# Minimum electrode set for trimming a ring split

**Task.** A ring gyroscope has a mode pair $n\ge 1$ whose two frequencies differ slightly. Constant voltages on perimeter electrodes are to make them equal. Which electrode sets can do this for every small split, whatever its orientation?

## 1. Premises and conventions

- Angle $\theta$ runs around the ring. The radial displacement, positive outward, is
$$w(\theta,t)=q_1(t)\cos n\theta+q_2(t)\sin n\theta .$$
- The model keeps these two coordinates. The ring does not rotate, and damping is left out.
- Kinetic energy is $\tfrac12\dot q^TM\dot q$, elastic energy $\tfrac12q^TKq$, with
$$M=m(I+\mu),\qquad K=k(I+\kappa).$$
The small symmetric matrices $\mu,\kappa$ describe the imperfections. The elastic energy has no cubic terms.
- Electrode $j$ lies outside the ring, is centred at $p_j$ and has angular width $\Delta$, with $0<n\Delta<\pi$. Ring radius is $R$, facing height $h$, rest gap $g$. The local gap is $g-w$, and each strip acts as a parallel-plate capacitor.
- $V_j$ is the constant voltage between electrode $j$ and the ring. Unused electrodes are at ring potential. All electrodes share $\Delta,h,g$.
- "First order" means first order in $\mu$, $\kappa$ and the $V_j^2$. A split is "nulled" when its first-order part vanishes.

## 2. The split is a plane vector

Free motion at angular frequency $\omega$ obeys $Kq=\omega^2Mq$. Put $\omega_0^2=k/m$. To first order,
$$\frac{M^{-1}K}{\omega_0^2}=(I-\mu)(I+\kappa)=I+D,\qquad D=\kappa-\mu .$$

$D$ is symmetric, so it has the form
$$D=d_0I+\begin{pmatrix}x&y\\y&-x\end{pmatrix},\qquad z=x+iy .$$

Its eigenvalues are $d_0\pm|z|$. Taking the square root of $\omega^2/\omega_0^2$ to first order gives
$$f_\pm=f_0\left(1+\frac{d_0\pm|z|}{2}\right),\qquad f_0=\frac{\omega_0}{2\pi},\qquad f_+-f_-=f_0|z| .$$

Choose $k$ so that $d_0=0$ before trimming. Then $f_0$ is the mean untrimmed frequency.

**Orientation.** Write $z=|z|e^{i\varphi}$. The traceless part is
$$|z|\begin{pmatrix}\cos\varphi&\sin\varphi\\ \sin\varphi&-\cos\varphi\end{pmatrix},$$
and its eigenvector for $+|z|$ is $(\cos\frac{\varphi}{2},\sin\frac{\varphi}{2})$. The upper mode therefore has the shape $\cos(n\theta-\varphi/2)$, with an antinode at $\alpha=\varphi/(2n)$.

Define the **split vector**
$$s=f_0z=(f_+-f_-)\,e^{2in\alpha}.$$

Its length is the frequency split. Its direction encodes the antinode angle $\alpha$ of the upper mode. The frequencies agree in first order exactly when $s=0$, which is two real conditions.

## 3. What one electrode adds

At constant voltage the electrostatic force is $\tfrac12V^2\,\partial C/\partial q$. It derives from the effective potential $-\tfrac12CV^2$:
$$U_j=-\frac{V_j^2}{2}\int_{p_j-\Delta/2}^{p_j+\Delta/2}\frac{\varepsilon_0hR\,d\theta}{g-w}.$$

Expand the integrand:
$$\frac1{g-w}=\frac1g+\frac{w}{g^2}+\frac{w^2}{g^3}+\dots$$

- The constant term gives no force.
- The linear term shifts the equilibrium by an amount of order $V^2$. The elastic energy is quadratic, so this shift changes the stiffness through the electrostatic terms of third and higher degree. These carry another factor $V^2$. The change is of order $V^4$ and drops out in first order.
- The quadratic term changes the stiffness in first order.

The quadratic term requires the integrals
$$\int\cos^2n\theta\,d\theta=\frac{\Delta}{2}\left(1+S\cos2np_j\right),$$
$$\int\sin^2n\theta\,d\theta=\frac{\Delta}{2}\left(1-S\cos2np_j\right),$$
$$\int\sin n\theta\cos n\theta\,d\theta=\frac{\Delta}{2}S\sin2np_j,$$
all over the electrode, with
$$S=\frac{\sin n\Delta}{n\Delta}>0 .$$

Comparing with $\tfrac12q^T\delta K_jq$ gives
$$\delta K_j=-\frac{BV_j^2}{2}\left[I+S\begin{pmatrix}\cos2np_j&\sin2np_j\\ \sin2np_j&-\cos2np_j\end{pmatrix}\right],\qquad B=\frac{\varepsilon_0hR\Delta}{g^3}.$$

Divide by $k$, read off the traceless part and multiply by $f_0$:
$$\boxed{\;\delta s_j=-c\,V_j^2\,e^{2inp_j},\qquad c=\frac{f_0BS}{2k}>0\;}$$

Here $k=4\pi^2mf_0^2$. For a narrow electrode $S\to1$. Finite width changes the length of the contribution and leaves its direction unchanged.

The minus sign expresses softening: an electrode at an antinode of the upper mode, $p_j=\alpha$, adds a vector opposite to $s$. The split becomes $\bigl||s|-cV_j^2\bigr|$, which is smaller than $|s|$ for $0<cV_j^2<2|s|$.

The part of $\delta K_j$ proportional to $I$ lowers the mean frequency. Its contribution to $d_0$ is $-BV_j^2/(2k)$, so
$$\delta f_{\text{mean}}=-\frac{f_0B}{4k}\sum_jV_j^2=-\frac{c}{2S}\sum_jV_j^2 .$$

## 4. Which sets can null every split

First-order contributions add. The trimmed split vector vanishes when
$$s=c\sum_ju_j\,e^{i\varphi_j},\qquad \varphi_j=2np_j,\qquad u_j=V_j^2\ge0 .$$

The coefficients cannot be negative. Two linearly independent directions span the plane with real coefficients, but the task demands a *positive* span: every plane vector must be a sum of the $e^{i\varphi_j}$ with non-negative coefficients.

**Criterion.** Order the distinct directions $\varphi_j$ around the circle. Let $\gamma$ denote the angular gaps between neighbours; they sum to $2\pi$. A single direction has one gap, $2\pi$. The set positively spans the plane if and only if every gap is smaller than $\pi$.

*Sufficient.* Let all gaps be smaller than $\pi$. The target $s=|s|e^{i\varphi}$ then lies between two neighbours, $\varphi_1\le\varphi\le\varphi_2$, with $\gamma=\varphi_2-\varphi_1<\pi$. Use these two electrodes with
$$u_1=\frac{|s|}{c}\,\frac{\sin(\varphi_2-\varphi)}{\sin\gamma},\qquad
u_2=\frac{|s|}{c}\,\frac{\sin(\varphi-\varphi_1)}{\sin\gamma}.$$

Both are non-negative, because every angle in the sines lies between $0$ and $\pi$. Their sum reproduces $s$ by the identity
$$\sin(\varphi_2-\varphi)e^{i\varphi_1}+\sin(\varphi-\varphi_1)e^{i\varphi_2}=\sin(\varphi_2-\varphi_1)e^{i\varphi}.$$

*Necessary.* Let one gap satisfy $\gamma\ge\pi$, and let $b$ be the unit vector along its bisector. Every available direction makes an angle of at least $\gamma/2\ge\pi/2$ with $b$. Its scalar product with $b$ is therefore not positive, and neither is that of any sum with non-negative coefficients. A split vector along $b$ cannot be nulled, however small it is. $\square$

**Small splits and a voltage limit.** Let $|V_j|\le V_{\max}$, and let $\sigma$ be the smallest value of $\sin\gamma$ over the gaps of a positively spanning set. Then $\sigma>0$. The formulas above give $u_{1,2}\le|s|/(c\sigma)$, so every split with
$$|s|\le c\,\sigma V_{\max}^2$$
can be nulled within the limit. Positive spanning is thus both necessary and sufficient for nulling every sufficiently small split.

**Minimum number.** $N_d$ distinct directions have $N_d$ gaps with sum $2\pi$. If each is smaller than $\pi$, then $2\pi<N_d\pi$, hence
$$\boxed{\;N_d\ge3\;}$$

Three suffice when the electrodes can be placed freely. The choice
$$p=0,\quad\frac{\pi}{3n},\quad\frac{2\pi}{3n}$$
gives directions $0,\;2\pi/3,\;4\pi/3$, with all gaps equal to $2\pi/3$.

Three electrodes at arbitrary angles need not suffice. Electrodes whose angles differ by a multiple of $\pi/n$ share one direction and count once.

## 5. Equally spaced electrodes

Let $N$ electrodes sit at $p_j=2\pi j/N$. Then $\varphi_j=2\pi j\,(2n/N)$. Reducing the fraction $2n/N$ to lowest terms leaves the denominator
$$N_\varphi=\frac{N}{\gcd(N,2n)} .$$

The array therefore offers $N_\varphi$ distinct directions, equally spaced by $2\pi/N_\varphi$. Three of them positively span the plane if $N_\varphi$ can be split into three positive integers, each smaller than $N_\varphi/2$.

- $N_\varphi\le2$: fewer than three directions exist, so no set works.
- $N_\varphi=3$: the gaps $1,1,1$ work.
- $N_\varphi=4$: each integer must be 1, and three of them sum to 3. Three directions fail; all four work.
- $N_\varphi=2r+1\ge5$: the gaps $r,r,1$ work.
- $N_\varphi=2r\ge6$: the gaps $r-1,r-1,2$ work.

**Sixteen electrodes, $n=2$.** Here $\gcd(16,4)=4$ and $N_\varphi=4$. With $p_j=j\pi/8$,
$$e^{4ip_j}=e^{ij\pi/2}=i^{\,j}.$$

| Class | Electrodes $j$ | Direction $e^{4ip_j}$ |
|---|---|---|
| 0 | 0, 4, 8, 12 | $+1$ |
| 1 | 1, 5, 9, 13 | $+i$ |
| 2 | 2, 6, 10, 14 | $-1$ |
| 3 | 3, 7, 11, 15 | $-i$ |

Omitting any class leaves a gap of $\pi$. **The minimum set on this array is four electrodes, one from each class**, for example $j=0,1,2,3$. Rotating the whole array turns all directions by the same angle, so the count stays four.

Let $U_r$ be the sum of $V_j^2$ over class $r$. The null condition separates into
$$\operatorname{Re}s=c\,(U_0-U_2),\qquad \operatorname{Im}s=c\,(U_1-U_3).$$

Each component is cancelled by one class of a pair, chosen by its sign. A known split thus needs at most two active electrodes; the set of four is needed because the signs are arbitrary.

## 6. Numerical illustration

Take a model silicon ring with $n=2$ and sixteen electrodes.

- Geometry: $R=$ 1000 µm, $h=$ 100 µm, $g=$ 5 µm, electrode width 18°.
- Assumed modal mass: $m=$ 2.0 × 10⁻⁸ kg.
- Readings with all electrodes at ring potential: mean frequency 20000 Hz, split 20 Hz, upper-mode antinode at $\alpha=$ 50°.

**Electrode strength.**

- $k=4\pi^2mf_0^2=$ 316 N/m.
- $S=\sin(2\Delta)/(2\Delta)=$ 0.935, with $\Delta$ in radians.
- $B=\varepsilon_0hR\Delta/g^3=$ 0.00223 N/(m V²).
- $c=f_0BS/(2k)=$ 0.0659 Hz/V².

**Split vector.** Its direction is $4\alpha=$ 200°, so

- $\operatorname{Re}s=$ −18.8 Hz,
- $\operatorname{Im}s=$ −6.84 Hz.

Both components are negative. The active classes are 2 and 3; choose electrodes $j=2$ and $j=3$.

**Voltages.**
$$V_2=\sqrt{\frac{-\operatorname{Re}s}{c}},\qquad V_3=\sqrt{\frac{-\operatorname{Im}s}{c}} .$$

This gives $V_2=$ 16.9 V and $V_3=$ 10.2 V, with $V_0=V_1=0$. The mean frequency changes by −13.7 Hz.

**Why the fourth electrode matters.** With electrodes $0,1,2$ alone, the imaginary part of the trimmed split vector is $\operatorname{Im}s-cV_1^2\le\operatorname{Im}s<0$. The smallest attainable first-order split is therefore $|\operatorname{Im}s|=$ 6.84 Hz, reached at $V_1=0$ with the real part cancelled. Electrode 3 removes this remainder. For this model ring, the two voltages above null the split in first order.

The smallest attainable first-order split is plotted against the antinode angle $\alpha$, with the untrimmed split held at 20 Hz and no limit on the voltages. Electrodes 0, 1, 2 null the split only in the first half of the range; in the second half a remainder is left, which at its peak equals the whole untrimmed split. With electrode 3 added, the split can be nulled at every angle.

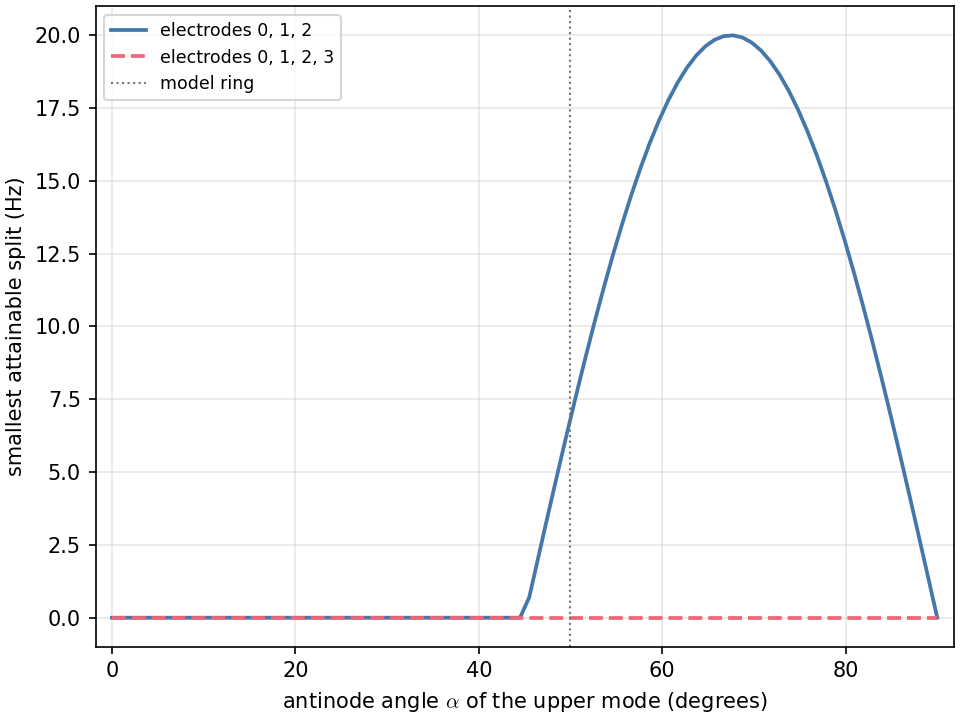

